\section*{Core-level shift averaged over a depletion layer}

A photoelectron line from a depleted semiconductor sums contributions from depths with different band bending. Its centroid is calculated twice: first \textbf{wrongly}, with the parabolic bending continued past the depletion edge, then correctly.

\subsection*{Premises and conventions}

\begin{itemize}
\item The solid fills $z>0$. It is n-type, with a uniform density $N$ of ionised donors and static permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. The elementary charge is $q>0$.
\item $V(z)$ is the upward band bending in volts: each electron level at depth $z$ lies $qV(z)$ above its bulk position. The electrostatic potential is $-V$, and $V(0)=V_s>0$.
\item Depletion approximation: the charge density is $qN$ for $0<z<W$. Beyond $W$ the solid is neutral and field-free.
\item Binding energies refer to a flat Fermi level, so $E_B(z)=E_B^{\rm bulk}-qV(z)$.
\item Emitters are uniformly distributed and uniformly excited. Each depth gives the same line shape, rigidly shifted, with centroid $E_B(z)$.
\item Electrons leave along straight paths at an angle $\theta$ to the surface normal, with attenuation length $L$. The path length is $z/\cos\theta$, so the effective escape depth is $l=L\cos\theta$.
\end{itemize}

In the depleted layer Poisson's equation reads $V''=qN/\varepsilon$. With $V(W)=V'(W)=0$ its solution is the parabola
\begin{equation}\label{eq:parabola}
P(z)=V_s\Bigl(1-\frac{z}{W}\Bigr)^2,\qquad W=\sqrt{\frac{2\varepsilon V_s}{qN}} .
\end{equation}
The normalised intensity weight is $e^{-z/l}/l$. The centroid of the summed line is therefore shifted from its bulk position by
\begin{equation}\label{eq:mean}
\Delta E_B=-q\bar V,\qquad \bar V=\frac1l\int_0^\infty V(z)\,e^{-z/l}\,dz .
\end{equation}
Abbreviations:
\begin{equation}\label{eq:abbr}
u=\frac lW,\qquad V_0=\frac{qNl^2}{\varepsilon}=2u^2V_s .
\end{equation}

\subsection*{The wrong attempt}

Equations tagged W belong to the wrong attempt; the subscript w marks its result. Insert the parabola into \eqref{eq:mean}:
\begin{equation}\label{eq:w1}
\bar V_{\rm w}=\frac{V_s}{l}\int_0^\infty\Bigl(1-\frac zW\Bigr)^2e^{-z/l}\,dz .\tag{W1}
\end{equation}
Expand the square and use $\int_0^\infty z^ne^{-z/l}\,dz/l=n!\,l^n$ for $n=0,1,2$:
\begin{equation}\label{eq:w2}
\bar V_{\rm w}=V_s\,(1-2u+2u^2)\qquad\text{(wrong)}.\tag{W2}
\end{equation}
This has the right dimension and tends to $V_s$ as $u\to0$. Neither check exposes the fault.

\subsection*{The symptom}

\textbf{The mean exceeds the maximum.} The bending lies between $0$ and $V_s$, and the weight is positive and normalised. Hence $0\le\bar V\le V_s$. But \eqref{eq:w2} gives
\begin{equation}
\bar V_{\rm w}-V_s=2u(u-1)V_s ,
\end{equation}
which is positive for $l>W$ and grows without bound. The line would shift further than the line of any atom in the sample.

Two further checks fail.

\begin{itemize}
\item \emph{Trend with escape depth.} Put $z=ls$ in \eqref{eq:mean}: $\bar V=\int_0^\infty V(ls)e^{-s}\,ds$. Since $V$ does not increase with depth, $\bar V$ cannot increase with $l$. Yet $\bar V_{\rm w}/V_s=\tfrac12+2(u-\tfrac12)^2$ has a minimum at $l=W/2$ and then rises.
\item \emph{Flat bands.} At fixed $N$ and $l$, \eqref{eq:abbr} turns \eqref{eq:w2} into $\bar V_{\rm w}=V_s-\sqrt{2V_0V_s}+V_0$. As $V_s\to0$ this tends to $V_0$: a shift with no bending to cause it.
\end{itemize}

\subsection*{The faulty line}

The fault is in \eqref{eq:w1}; the integration after it is correct. The parabola \eqref{eq:parabola} solves Poisson's equation for $0\le z\le W$, but \eqref{eq:w1} uses it out to infinity. Past its vertex $P$ rises again, returns to $V_s$ at $z=2W$ and keeps growing. Its curvature $qN/\varepsilon$ assigns the donor space charge to the neutral bulk as well.

The bulk is field-free, so the bending stays at its edge value, zero:
\begin{equation}\label{eq:profile}
V(z)=\begin{cases}P(z), & 0\le z\le W,\\ 0, & z>W.\end{cases}
\end{equation}

\subsection*{The mended derivation}

With \eqref{eq:profile} the integral stops at $W$. The normalisation is unchanged, because atoms beyond $W$ still emit, at zero shift:
\begin{equation}
\bar V=\frac1l\int_0^W P(z)\,e^{-z/l}\,dz .
\end{equation}
Since $P'''=0$, repeated integration by parts terminates:
\begin{equation}\label{eq:anti}
\frac1l\int P\,e^{-z/l}\,dz=-e^{-z/l}\bigl(P+lP'+l^2P''\bigr)+\text{const}.
\end{equation}
At $z=0$ the bracket is $V_s(1-2u+2u^2)$. At $z=W$, where $P=P'=0$, it is $2u^2V_s$. Subtracting the end values gives
\begin{equation}\label{eq:result}
\boxed{\;\bar V=V_s\Bigl[1-\frac{2l}{W}+2\Bigl(\frac lW\Bigr)^2\bigl(1-e^{-W/l}\bigr)\Bigr]\;}
\end{equation}
Under the stated premises this holds for any ratio $l/W$.

Repeat the checks, with $f(u)=\bar V/V_s=\int_0^{1/u}(1-us)^2e^{-s}\,ds$.

\begin{itemize}
\item \emph{Trend.} The integrand vanishes at the upper limit, so
\begin{equation}
f'(u)=-2\int_0^{1/u}s\,(1-us)\,e^{-s}\,ds<0 .
\end{equation}
\item \emph{Bound.} $f$ is positive, tends to $1$ as $u\to0$ and decreases strictly. Thus $0<\bar V<V_s$, and $\bar V$ approaches $V_s$ only for $l\ll W$. There the shortfall is $V_s-\bar V\simeq2V_sl/W$, the surface field times the escape depth.
\item \emph{Flat bands.} Using $e^{-z/l}\le1$ gives $\bar V\le V_sW/(3l)$, which is also the leading term for $l\gg W$. The shift vanishes as $V_s\to0$.
\end{itemize}

\subsection*{Size of the error}

The wrong result exceeds the right one by the integral over the spurious branch $z>W$. From \eqref{eq:anti},
\begin{equation}\label{eq:error}
\delta=\bar V_{\rm w}-\bar V=2u^2V_s\,e^{-1/u}=V_0\,e^{-W/l}.
\end{equation}
The attempt puts the binding energy too low by $q\delta$. The error is below $V_0$ for any $V_s>0$. It increases with $l$, so it is largest at normal emission. As $u\to0$ it vanishes faster than any power of $u$, which is why that limit missed the fault.

The correct mean \eqref{eq:result} and the wrong mean \eqref{eq:w2} are compared in the figure in units of $V_s$, so that both depend only on $u=l/W$ and the gap between them is $\delta/V_s$. They are indistinguishable at small $u$. The correct mean then keeps falling, whereas the wrong one turns upward at $u=\tfrac12$ and crosses the bound $V_s$ at $u=1$.

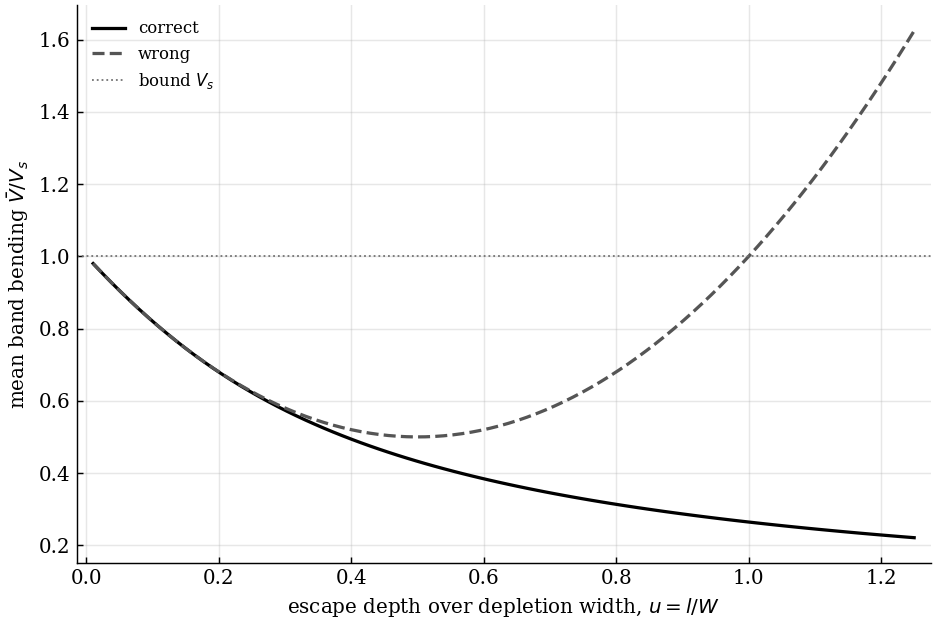

With $x=W/l$ the relative error is
\begin{equation}\label{eq:rel}
r=\frac{\delta}{\bar V}=\frac{2}{e^x(x^2-2x+2)-2}.
\end{equation}
The denominator vanishes at $x=0$ and has derivative $x^2e^x>0$, so $r$ falls monotonically with $x$. It passes $r=0.01$ at $x_*=3.40$.

\subsection*{In-doped CdTe, Cd 3d}

Take Cd 3d photoelectrons of kinetic energy $1$ keV at normal emission, $\theta=0$. The kinetic energy enters through $L$. For CdTe, $\varepsilon_r=10.2$ (compiled static value, Rakita 2019). Assumed parameters: $L=2$ nm, ionised In donor density $N=1 \times 10^{18}\ \mathrm{cm^{-3}}$ and $V_s=0.6$ V. The results below are those of this model.

The depletion width is $W=26.0$ nm, so $W/l=13.0$ and $V_0=7.10$ mV. Equation \eqref{eq:result} gives $\bar V=515$ mV. The Cd 3d centroid lies $515$ meV below its bulk binding energy, and reading that shift as the surface bending underestimates $V_s$ by $85.2$ mV.

The error of the wrong attempt is $\delta=1.6 \times 10^{-5}$ mV, more than six orders of magnitude below this shortfall. Comparing values at this one point would hide the fault. The table adds other assumed pairs of $N$ and $V_s$ at the same $l$.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$N$ (cm$^{-3}$) & $V_s$ (V) & $W$ (nm) & $\bar V$ (mV) & $\bar V_{\rm w}$ (mV) & $\delta$ (mV) & $r$\\
\hline
$1 \times 10^{17}$ & $0.6$ & $82.2$ & $571.5$ & $571.5$ & $9.8 \times 10^{-19}$ & $1.7 \times 10^{-21}$\\
$1 \times 10^{18}$ & $0.6$ & $26.0$ & $514.8$ & $514.8$ & $1.6 \times 10^{-5}$ & $3.1 \times 10^{-8}$\\
$1 \times 10^{19}$ & $0.6$ & $8.22$ & $378.0$ & $379.2$ & $1.2$ & $0.0031$\\
$1 \times 10^{19}$ & $0.1$ & $3.36$ & $38.6$ & $51.8$ & $13.2$ & $0.34$\\
\hline
\end{tabular}
\end{center}

In the last row $l/W=0.596$, between $\tfrac12$ and $1$. The wrong value still respects the bound $V_s$, but it is $34$\% too high and already lies on the branch that rises with $l$.

By \eqref{eq:parabola} and \eqref{eq:rel}, $r$ exceeds $0.01$ when
\begin{equation}
\frac{V_s}{N}<\frac{q\,l^2x_*^2}{2\varepsilon}.
\end{equation}
At $V_s=0.6$ V this means $N>1.5 \times 10^{19}\ \mathrm{cm^{-3}}$. At $N=1 \times 10^{18}\ \mathrm{cm^{-3}}$ it means $V_s<41$ mV.